# Centrifugal distortion in the $K_a=1$ and $K_a=2$ asymmetry doublings

## Hamiltonian and conventions

Consider a near-prolate asymmetric top in one nondegenerate vibronic state, without spin interactions and without external fields. Energies are divided by $h$, so that all constants are frequencies, and angular momenta are measured in units of $\hbar$. The rotational constants satisfy $A>B>C$. The molecule-fixed axes are assigned as $z=a$, $x=b$, $y=c$, which is the $\mathrm{I}^r$ representation.

The molecule-fixed components obey $[J_x,J_y]=-iJ_z$ and its cyclic permutations. The operators $J_\pm=J_x\mp iJ_y$ therefore raise and lower the eigenvalue $K$ of $J_z$. The phases of the symmetric-top states are chosen so that

$$J_\pm|J,K\rangle=\sqrt{X-K(K\pm1)}\;|J,K\pm1\rangle,\qquad X=J(J+1).\tag{1}$$

The rotor is defined by Watson's S-reduced Hamiltonian, truncated after the quartic terms:

$$\begin{aligned}H={}&AJ_z^2+BJ_x^2+CJ_y^2-D_J\mathbf J^4-D_{JK}\mathbf J^2J_z^2-D_KJ_z^4\\&+d_1\mathbf J^2\,(J_+^2+J_-^2)+d_2\,(J_+^4+J_-^4).\end{aligned}\tag{2}$$

Equation (2) fixes the signs of the five distortion constants. Since $H$ commutes with $\mathbf J^2$ and with the space-fixed projection of $\mathbf J$, the quantum numbers $J$ and $M$ are held fixed, and the basis states are written $|K\rangle$.

Levels carry the labels $J_{K_aK_c}$, with $K_a+K_c$ equal to $J$ or $J+1$. The asymmetry doubling of the pair with $K_a=K\ge1$ is defined, including its sign, as

$$\Delta_K(J)=E(J_{K,\,J-K})-E(J_{K,\,J-K+1}).\tag{3}$$

The following abbreviations are used throughout:

$$\bar B=\frac{B+C}{2},\qquad G=A-\bar B,\qquad \gamma=\frac{B-C}{4},$$

$$P=X(X-2)=(J-1)J(J+1)(J+2).$$

## Problem 1. Matrix elements

Separate $H$ into parts that change $K$ by $0$, $\pm2$ and $\pm4$. Find the diagonal elements, the elements that connect $K$ with $-K$, and the $\Delta K=2$ elements that connect $K=1$ and $K=2$ with other values of $|K|$.

**Solution.** From the definition of the ladder operators, $J_+^2+J_-^2=2(J_x^2-J_y^2)$. Together with $J_x^2+J_y^2=\mathbf J^2-J_z^2$ this gives

$$BJ_x^2+CJ_y^2=\bar B\,(\mathbf J^2-J_z^2)+\gamma\,(J_+^2+J_-^2).$$

At fixed $J$ the operator $\mathbf J^2$ is the number $X$. The term in $d_1$ then has the same operator form as the rigid asymmetry, and the two combine into one coefficient:

$$H=H_0+V_2+V_4,\qquad V_2=\beta\,(J_+^2+J_-^2),\qquad V_4=d_2\,(J_+^4+J_-^4),$$

$$\beta=\gamma+d_1X.\tag{4}$$

The part $H_0$ is diagonal, with eigenvalues

$$E_K=\bar BX-D_JX^2+(G-D_{JK}X)K^2-D_KK^4.\tag{5}$$

These are even in $K$, so $H_0$ leaves $|K\rangle$ and $|-K\rangle$ degenerate.

The other elements are products of the factors in Eq. (1). The steps $-1\to0$ and $0\to1$ each contribute $\sqrt X$. The steps $-2\to-1$ and $1\to2$ each contribute $\sqrt{X-2}$. The step $2\to3$ contributes $\sqrt{X-6}$, and $3\to4$ contributes $\sqrt{X-12}$. Multiplying along each path gives the two direct couplings

$$\langle1|H|-1\rangle=\beta X,\qquad\langle2|H|-2\rangle=d_2P,\tag{6}$$

and the couplings to neighbouring values of $|K|$,

$$\begin{aligned}\langle2|H|0\rangle&=\beta\sqrt P,\\ \langle3|H|1\rangle&=\beta\sqrt{(X-2)(X-6)},\\ \langle4|H|2\rangle&=\beta\sqrt{(X-6)(X-12)}.\end{aligned}\tag{7}$$

For $K\ge3$ the states $|K\rangle$ and $|-K\rangle$ differ by at least six units of $K$, and Eq. (2) has no element between them.

## Problem 2. Symmetry blocks and level labels

(a) Show that the matrix of $H$ separates into four blocks. (b) Identify the two members of a doublet with the labels in Eq. (3). (c) Introduce an order parameter $\epsilon$ through

$$H(\epsilon)=H_0+\epsilon V_2+\epsilon^2V_4,\tag{8}$$

and show that $\Delta_1$ is odd and $\Delta_2$ is even in $\epsilon$.

**Solution.** (a) Every term of $H$ changes $K$ by an even number, so even and odd $K$ do not mix. The factor in Eq. (1) for the step $K\to K+1$ equals the factor for $-K\to-K-1$. Hence $H$ also commutes with the reflection $|K\rangle\to|-K\rangle$, whose eigenstates are $|0\rangle$ and the Wang combinations

$$|K,\pm\rangle=\frac{|K\rangle\pm|-K\rangle}{\sqrt2},\qquad K\ge1.$$

The state $|0\rangle$ has the plus symmetry. The four blocks are distinguished by even or odd $K$ and by the Wang sign. For $K,K'\ge1$ their elements are

$$\begin{aligned}\langle K',\pm|H|K,\pm\rangle&=\langle K'|H|K\rangle\pm\langle K'|H|-K\rangle,\\ \langle K,+|H|0\rangle&=\sqrt2\,\langle K|H|0\rangle.\end{aligned}\tag{9}$$

The two members of a doublet lie in different blocks, so each can be treated by nondegenerate perturbation theory.

(b) A rotation by $\pi$ about the $c$ axis commutes with $H$ and has the eigenvalue $(-1)^{K_c}$. With the phases of Eq. (1) it acts as

$$e^{i\pi J_y}|K\rangle=(-1)^{J-K}|-K\rangle,$$

so its eigenvalue on $|K,\pm\rangle$ is $\pm(-1)^{J-K}$. The plus state therefore has $K_c=J-K$, and the minus state has $K_c=J-K+1$. Equation (3) is the energy of the plus member less that of the minus member.

(c) Equation (8) assigns one power of $\epsilon$ to each two units by which an operator changes $K$. This defines "order in the asymmetry": $B-C$ and $d_1$ count as first order and $d_2$ as second order, and $\epsilon=1$ is set at the end.

The operator $U=e^{i\pi J_z/2}$ transforms $J_\pm$ into $\pm iJ_\pm$. It reverses $V_2$ and leaves $H_0$ and $V_4$ unchanged, so $UH(\epsilon)U^\dagger=H(-\epsilon)$. On the Wang states it gives

$$U|K,\pm\rangle=i^K\,\frac{|K\rangle\pm(-1)^K|-K\rangle}{\sqrt2}.$$

For odd $K$ it exchanges the plus and minus blocks, and for even $K$ it preserves each block. It follows that

$$\Delta_1(-\epsilon)=-\Delta_1(\epsilon),\qquad\Delta_2(-\epsilon)=\Delta_2(\epsilon).\tag{10}$$

The series for $\Delta_1$ contains the orders $1,3,\dots$, and that for $\Delta_2$ contains the orders $2,4,\dots$, since both doublings vanish at $\epsilon=0$.

## Problem 3. The $K_a=1$ doubling

Assume from here on that, within each block, the elements of $V_2$ and $V_4$ are small compared with the spacings of the energies $E_K$. Find $\Delta_1$ to lowest order in the asymmetry, and determine the values of $J$ for which the result has no higher-order correction.

**Solution.** By Eqs. (6) and (9), the diagonal elements of the two $K=1$ states are

$$\langle1,\pm|H|1,\pm\rangle=E_1\pm\beta X.$$

Their difference is $2\beta X$. In second order each state is shifted by its coupling to $|3,\pm\rangle$, by the amount

$$-\frac{\beta^2(X-2)(X-6)}{E_3-E_1}.$$

This shift is the same for both signs and cancels from the difference, in agreement with Eq. (10). Inserting Eq. (4) into $2\beta X$ gives

$$\boxed{\Delta_1(J)=\tfrac12(B-C)\,J(J+1)+2d_1\,J^2(J+1)^2}\tag{11}$$

with a remainder of third order in the asymmetry. The constants $D_J$, $D_{JK}$ and $D_K$ are absent at this order because they shift both members equally. A negative $d_1$ reduces the doubling below the rigid term, and the fractional change $4d_1X/(B-C)$ grows in proportion to $J(J+1)$.

For $J=1$ and $J=2$ there is no state with $K=3$. Each odd block then has dimension one, its diagonal element is its eigenvalue, and Eq. (11) holds without remainder for the Hamiltonian (2):

$$\Delta_1(1)=(B-C)+8d_1,\qquad\Delta_1(2)=3(B-C)+72d_1.\tag{12}$$

## Problem 4. The $K_a=2$ doubling

(a) Find $\Delta_2$ to second order in the asymmetry. (b) Reduce it to a form with a $J$-independent coefficient of $P$, and give the leading term that this reduction drops. (c) Check part (a) against the closed solution for $J=2$ and $J=3$.

**Solution.** (a) Two mechanisms contribute at order $\epsilon^2$. The first is the direct coupling of $K=2$ with $K=-2$ by $V_4$, which gives

$$\langle2,\pm|H|2,\pm\rangle=E_2\pm d_2P$$

and contributes $2d_2P$ to the doubling.

The second is $V_2$ taken in second order. Both members couple to their partners $|4,\pm\rangle$ with the same element and across the same spacing, so these shifts cancel from the difference. The state $|0\rangle$ belongs to the plus block and has no counterpart in the minus block. By Eqs. (7) and (9) its coupling to $|2,+\rangle$ is $\beta\sqrt{2P}$, and by Eq. (5) the spacing is

$$E_2-E_0=4G',\qquad G'=G-D_{JK}X-4D_K.$$

For $G'>0$ this coupling raises the plus member by $2\beta^2P/(4G')$. The sum of the two mechanisms is

$$\Delta_2(J)=\left[\frac{(B-C+4d_1X)^2}{32\,(G-D_{JK}X-4D_K)}+2d_2\right]P,\tag{13}$$

with a remainder of fourth order in the asymmetry.

(b) Add the premises

$$|4d_1X|\ll B-C,\qquad|D_{JK}X+4D_K|\ll G.\tag{14}$$

The first term in the bracket of Eq. (13) then reduces to its rigid-rotor value

$$q=\frac{(B-C)^2}{32G}=\frac{\gamma^2}{2G},$$

and the doubling becomes

$$\boxed{\Delta_2(J)=\left[\frac{(B-C)^2}{32\left(A-\tfrac12(B+C)\right)}+2d_2\right](J-1)J(J+1)(J+2)}\tag{15}$$

Expanding Eq. (13) to first order in $d_1$, $D_{JK}$ and $D_K$ gives the leading term that was dropped:

$$Y=qP\left[\frac{8d_1X}{B-C}+\frac{D_{JK}X+4D_K}{G}\right].\tag{16}$$

It consists of products of a distortion constant with the rigid asymmetry. The premises (14) make $Y$ small compared with $qP$. They do not involve $d_2$, so the size of $Y$ relative to $2d_2P$ has to be examined separately.

In Eq. (11) the rigid term and the distortion term depend differently on $J$. In Eq. (15) both are proportional to $P$. A set of $K_a=2$ doublings analysed with Eq. (15) thus determines the sum $q+2d_2$, and $B-C$ and $G$ must be known before $d_2$ can be separated from it.

(c) For $J=2$ and $J=3$ there is no state with $K=4$. With energies measured from $E_0$, the even minus block is the single number $4G'-d_2P$, and the even plus block is

$$\begin{pmatrix}0&\beta\sqrt{2P}\\ \beta\sqrt{2P}&4G'+d_2P\end{pmatrix}.$$

Subtracting the minus level from the upper eigenvalue of this matrix gives

$$\Delta_2=\sqrt{\left(2G'+\tfrac12d_2P\right)^2+2\beta^2P}\;-2G'+\tfrac32d_2P.\tag{17}$$

Through second order in the asymmetry the square root equals $2G'+\tfrac12d_2P+\beta^2P/(2G')$. Equation (17) then becomes $\beta^2P/(2G')+2d_2P$, which is Eq. (13).

## Problem 5. Rigid-rotor terms of the next order

Set all distortion constants to zero. Find the term $T_1$ of order $\gamma^3$ in $\Delta_1$ and the term $T_2$ of order $\gamma^4$ in $\Delta_2$. Compare them with the distortion terms of Eqs. (11) and (15).

**Solution.** Without distortion each block is tridiagonal, and $E_K-E_{K'}=G(K^2-K'^2)$. The eigenvalue equations can be solved by eliminating the amplitudes of the neighbouring states.

For $K=1$, let $w_\pm$ be the eigenvalues measured from $E_1$. The $K=3$ state lies $8G$ higher, and eliminating its amplitude gives

$$w_\pm=\pm\gamma X-\frac{\gamma^2(X-2)(X-6)}{8G-w_\pm}+O(\gamma^4).$$

The $K=5$ state changes the denominator at order $\gamma^2$ and is therefore part of the remainder. Insert $w_\pm=\pm\gamma X$ on the right and expand:

$$w_\pm=\pm\gamma X-\frac{\gamma^2(X-2)(X-6)}{8G}\left(1\pm\frac{\gamma X}{8G}\right)+O(\gamma^4).$$

The cubic part of $w_+-w_-$ is

$$T_1=-\frac{\gamma^3}{32G^2}\,X(X-2)(X-6).\tag{18}$$

It vanishes for $J=1$ and $J=2$, as Eq. (12) requires.

For $K=2$, measure $w_\pm$ from $E_2$ and write the squared couplings to $K=0$ and $K=4$ as

$$u^2=2\gamma^2P,\qquad v^2=\gamma^2(X-6)(X-12).$$

The $K=0$ state lies $4G$ lower and the $K=4$ state lies $12G$ higher. Elimination gives

$$w_+=\frac{u^2}{4G+w_+}-\frac{v^2}{12G-w_+-s},\qquad w_-=-\frac{v^2}{12G-w_--s}.$$

Here $s$ accounts for the $K=6$ state. It is of order $\gamma^2$ and at that order is the same in both blocks, so it cancels from the fourth-order difference. The second-order solutions are

$$w_+^{(2)}=\frac{u^2}{4G}-\frac{v^2}{12G},\qquad w_-^{(2)}=-\frac{v^2}{12G}.$$

Inserting them in the denominators and expanding once more gives

$$T_2=-\frac{u^2\,w_+^{(2)}}{16G^2}-\frac{v^2\left(w_+^{(2)}-w_-^{(2)}\right)}{144G^2}=-\frac{u^4}{64G^3}+\frac{u^2v^2}{288G^3}.$$

With the identity $9P-(X-6)(X-12)=8(X^2-9)$ this becomes

$$T_2=-\frac{\gamma^4}{18G^3}\,P\,(X^2-9).\tag{19}$$

For nonzero $d_1$ and $d_2$, the sizes of these terms relative to the distortion terms are

$$r_1=\left|\frac{T_1}{2d_1X^2}\right|=\frac{\gamma^3}{64G^2|d_1|}\,\frac{(X-2)(X-6)}{X},$$

$$r_2=\left|\frac{T_2}{2d_2P}\right|=\frac{\gamma^4\,(X^2-9)}{36G^3|d_2|}.\tag{20}$$

Both ratios increase with $J$ for $J\ge2$. The $d_1$ term of Eq. (11) dominates the cubic rigid term $T_1$ if $r_1\ll1$. The $d_2$ term of Eq. (15) dominates the terms $T_2$ and $Y$ if $r_2\ll1$ and $|Y|\ll|2d_2P|$.

## Problem 6. The doubling as a Q-branch frequency

Let the molecule have a permanent dipole component $\mu_a$ along its $a$ axis. Show that an electric-dipole transition connects the two members of a doublet, and find its line strength to zeroth order in the asymmetry.

**Solution.** The component $\mu_a$ contributes $\mu_a\cos\theta$ to the dipole moment along the space-fixed quantisation axis, where $\theta$ is the angle between that axis and the $a$ axis. This operator conserves $K$ and $M$. Between states of the same $J$, the projection theorem gives

$$\langle J,K,M|\cos\theta|J,K,M\rangle=\frac{KM}{X}.$$

The element is odd in $K$. Its expectation value in either Wang state is therefore zero, while the element between the two states is

$$\langle K,+|\cos\theta|K,-\rangle=\frac12\left(\frac{KM}{X}+\frac{KM}{X}\right)=\frac{KM}{X}.$$

Define the line strength $S$ as the squared direction-cosine element, summed over the magnetic sublevels of both states and over the three space-fixed directions. By isotropy the three directions contribute equally. With $\sum_MM^2=X(2J+1)/3$,

$$S=3\sum_{M=-J}^{J}\frac{K^2M^2}{X^2}=\frac{K^2\,(2J+1)}{J(J+1)}.\tag{21}$$

The transitions $J_{K,J-K}\leftarrow J_{K,J-K+1}$ thus form an $a$-type Q branch, with $\Delta J=0$, $\Delta K_a=0$ and $\Delta K_c=-1$. For positive $\Delta_K(J)$ the line frequency is $\Delta_K(J)$ itself, and the summed squared transition moment is $\mu_a^2S$. At equal $J$, the $K_a=2$ line has four times the line strength of the $K_a=1$ line in this order.

## Problem 7. Q branches of a model of trans-HCOOH

Formic acid vapour in a process gas is to be monitored through the microwave Q branches of trans-HCOOH. Represent the molecule by a model top with $\mu_a\ne0$ and the following assumed round constants:

- $A$ = 78000 MHz, $B$ = 12000 MHz, $C$ = 10400 MHz;
- $D_{JK}$ = −100 kHz, $D_K$ = 2000 kHz;
- $d_1$ = −2 kHz, $d_2$ = −0.1 kHz.

All results below belong to this model and are not measured properties of the molecule. The constant $D_J$ needs no value, because it shifts all levels of a given $J$ equally.

Calculate the $K_a=1$ and $K_a=2$ Q-branch frequencies term by term for $J=1,2,3,4,6$ and $10$, where the levels exist. Compare them with the eigenvalue differences of the full matrix of Eq. (2), and find where the terms of Problem 5 overtake the distortion terms.

**Solution.** The derived constants are $G$ = 66800 MHz, $\gamma$ = 400 MHz and $q$ = 1.1976 MHz. At $J=10$, the largest value considered, the ratio of the coupling between $K=0$ and $K=2$ to their spacing is $\gamma\sqrt{2P}/(4G)$ = 0.23. At the same $J$ the ratios in the premises (14) are $|4d_1X|/(B-C)$ = 5.5 × 10⁻⁴ and $|D_{JK}X+4D_K|/G$ = 4.5 × 10⁻⁵.

The first table lists the branch $J_{1,J-1}\leftarrow J_{1,J}$, with all frequencies in MHz. The second and third columns are the two terms of Eq. (11), and the fourth is Eq. (18). The last column comes from numerical diagonalisation of the matrix of dimension $2J+1$.

| $J$ | $\tfrac12(B-C)X$ | $2d_1X^2$ | $T_1$ | Sum | Full matrix |
|---|---|---|---|---|---|
| 1 | 1600.000 | -0.016 | 0 | 1599.984 | 1599.984 |
| 2 | 4800.000 | -0.144 | 0 | 4799.856 | 4799.856 |
| 3 | 9600.000 | -0.576 | -0.323 | 9599.101 | 9599.101 |
| 4 | 16000.000 | -1.600 | -2.259 | 15996.141 | 15996.142 |
| 6 | 33600.000 | -7.056 | -27.107 | 33565.837 | 33565.890 |
| 10 | 88000.000 | -48.400 | -553.767 | 87397.833 | 87403.558 |

The second table lists the branch $J_{2,J-2}\leftarrow J_{2,J-1}$, again in MHz. The two terms of Eq. (15) are followed by the corrections (16) and (19).

| $J$ | $qP$ | $2d_2P$ | $Y$ | $T_2$ | Sum | Full matrix |
|---|---|---|---|---|---|---|
| 2 | 28.7425 | -0.0048 | 0.0015 | -0.0031 | 28.7361 | 28.7361 |
| 3 | 143.7126 | -0.0240 | -0.0026 | -0.0773 | 143.6087 | 143.6087 |
| 4 | 431.1377 | -0.0720 | -0.0475 | -0.6716 | 430.3466 | 430.3489 |
| 6 | 2011.976 | -0.336 | -0.731 | -14.068 | 1996.842 | 1997.049 |
| 10 | 14227.54 | -2.38 | -16.29 | -685.36 | 13523.52 | 13584.83 |

For $J=1$ and $J=2$, Eq. (11) reproduces the $K_a=1$ eigenvalue differences, as shown in Problem 3. In every other row of the two tables, adding the corrections removes more than four fifths of the error of the boxed formula. At $J=10$, Eq. (11) alone is too high by 0.63 % and Eq. (15) alone by 4.7 %.

Equation (20) gives $r_1$ = 0.56 at $J=3$ and $r_1$ = 1.4 at $J=4$. The cubic rigid term of the model therefore exceeds the $d_1$ term from $J=4$ upward. Likewise $r_2$ = 0.64 at $J=2$ and $r_2$ = 3.2 at $J=3$, so the quartic rigid term exceeds the $d_2$ term from $J=3$ upward.

The plot below shows the ratios $r_1$ and $r_2$ of Eq. (20) on a logarithmic scale, with $J$ treated as continuous, for the model's $G$ = 66800 MHz, $\gamma$ = 400 MHz, $d_1$ = −2 kHz and $d_2$ = −0.1 kHz. Above the horizontal line the rigid term of the next order is larger in magnitude than the distortion term kept in Eq. (11) or (15). The $K_a=2$ curve crosses this line first and rises further, so that at $J=10$ the ratios have reached $r_1$ = 11.4 and $r_2$ = 288.

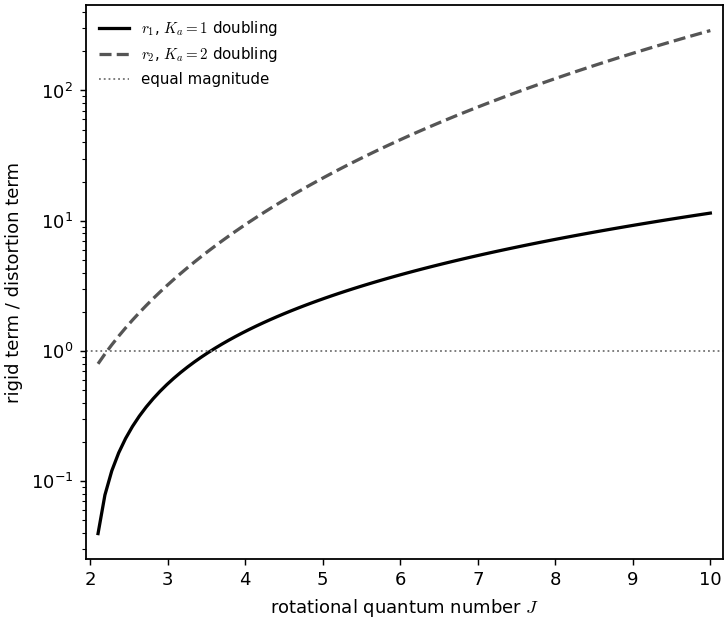

## Problem 8. Recovering $d_1$ and $d_2$ from the model lines

Treat the full-matrix frequencies of Problem 7 as the Q-branch spectrum of the trans-HCOOH model. (a) Recover $B-C$ and $d_1$ from the two lowest $K_a=1$ lines. (b) Find the apparent $d_1$ that Eq. (11) gives from the lines with $J=1$ and $J=4$, and the apparent $d_2$ that Eq. (15) gives from the line with $J=4$. (c) Correct both values, taking $G$, $D_{JK}$ and $D_K$ as known.

**Solution.** (a) Solving the two equations (12) gives

$$B-C=\frac{9\Delta_1(1)-\Delta_1(2)}{6},\qquad d_1=\frac{\Delta_1(2)-3\Delta_1(1)}{48}.$$

The lines yield $B-C$ = 1600.000 MHz and $d_1$ = -2.000 kHz. These are the assumed values, since Eq. (12) has no remainder.

(b) According to Eq. (11), $\Delta_1/X$ is a linear function of $X$ with slope $2d_1$. The lines with $J=1$ and $J=4$ have $X=2$ and $X=20$, and $P=360$ at $J=4$. The apparent constants are therefore

$$d_1^{\rm app}=\frac1{36}\left[\frac{\Delta_1(4)}{20}-\frac{\Delta_1(1)}{2}\right],\qquad d_2^{\rm app}=\frac12\left[\frac{\Delta_2(4)}{360}-q\right].$$

The results are $d_1^{\rm app}$ = −5.14 kHz and $d_2^{\rm app}$ = −1.10 kHz. The first is more than twice the assumed $d_1$ in magnitude, and the second is more than five times the assumed $d_2$.

(c) The apparent constants have absorbed the terms (16), (18) and (19). Subtracting these terms from the $J=4$ frequencies before applying the formulas of part (b) gives

$$d_1\simeq d_1^{\rm app}-\frac{T_1(4)}{720}=d_1^{\rm app}+\frac{7\gamma^3}{32G^2},$$

$$d_2\simeq d_2^{\rm app}-\frac{Y(4)+T_2(4)}{720},$$

where $\gamma$ and the $d_1$ in $Y$ are taken from part (a). The corrected values are $d_1$ = −1.998 kHz and $d_2$ = −0.097 kHz. The $J=4$ Q-branch lines then return the model's $d_1$ to within one per cent and its $d_2$ to within ten per cent.